Follow a muon in the 1S state of muonic fluorine as it crosses the nucleus, modelled as a rigid, uniformly charged sphere. Take the point-nucleus atom as the starting problem. The muon is then disturbed only by the difference $\delta V$ between the sphere's potential and the point charge's, which vanishes outside the sphere. In second order it is kicked twice by $\delta V$. The map shows how much each pair of radii contributes to the lowering of the level, at leading order in nuclear size over Bohr radius.

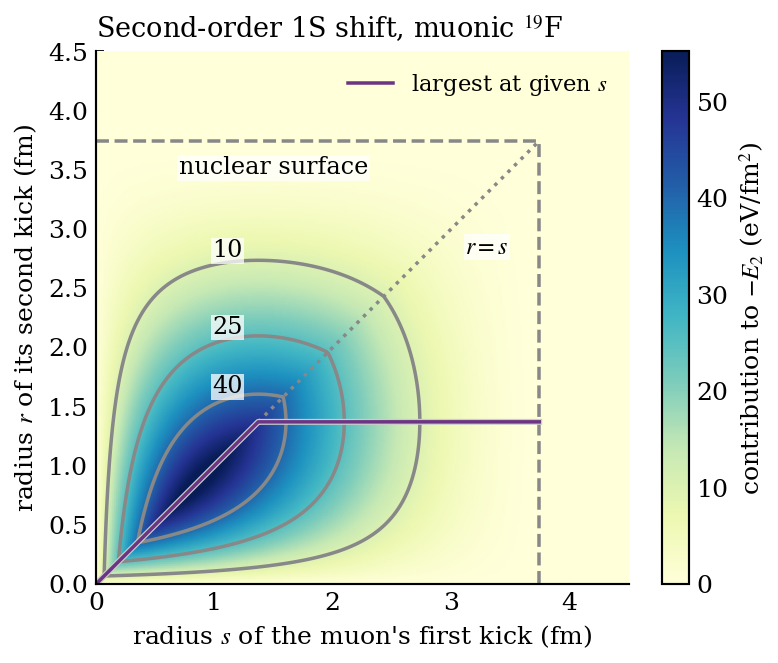

**First kick.** Over so small a region the 1S wave function is almost constant. A shell at radius $s$ therefore contributes in proportion to $s^2\,\delta V(s)$.

**Between kicks.** The muon's amplitude spreads from that shell almost as if free, as $1/|\mathbf r-\mathbf s|$. Averaged over directions, this is $1/s$ everywhere inside the shell and $1/r$ outside, just like the potential of a charged shell.

**Second kick.** Its shell brings another factor $r^2\,\delta V(r)$. Pick a value of $s$ and move up the map:

- Below the diagonal, the arriving amplitude is uniform, so the contribution follows $r^2\,\delta V(r)$.
- Above it, the extra $1/r$ leaves $r\,\delta V(r)$, which only falls.

The change of rule at $r=s$ puts the corners in the grey contours.

**The purple line.** With $R$ the nuclear radius and $u=r/R$, the sphere gives $r\,\delta V\propto 1-\tfrac32u+\tfrac12u^3$. Hence $r^2\,\delta V$ peaks where

$$1-3u+2u^3=0,\qquad u=\frac{\sqrt3-1}{2}\approx0.37.$$

Read $R$ from the dashed edge and multiply: you get the height of the purple plateau. If the first kick lies farther out than this, the best second radius no longer depends on where the muon came from, because the amplitude inside is uniform. If it lies closer in, the falling branch begins before the peak is reached, and the best second kick is at the first one's radius.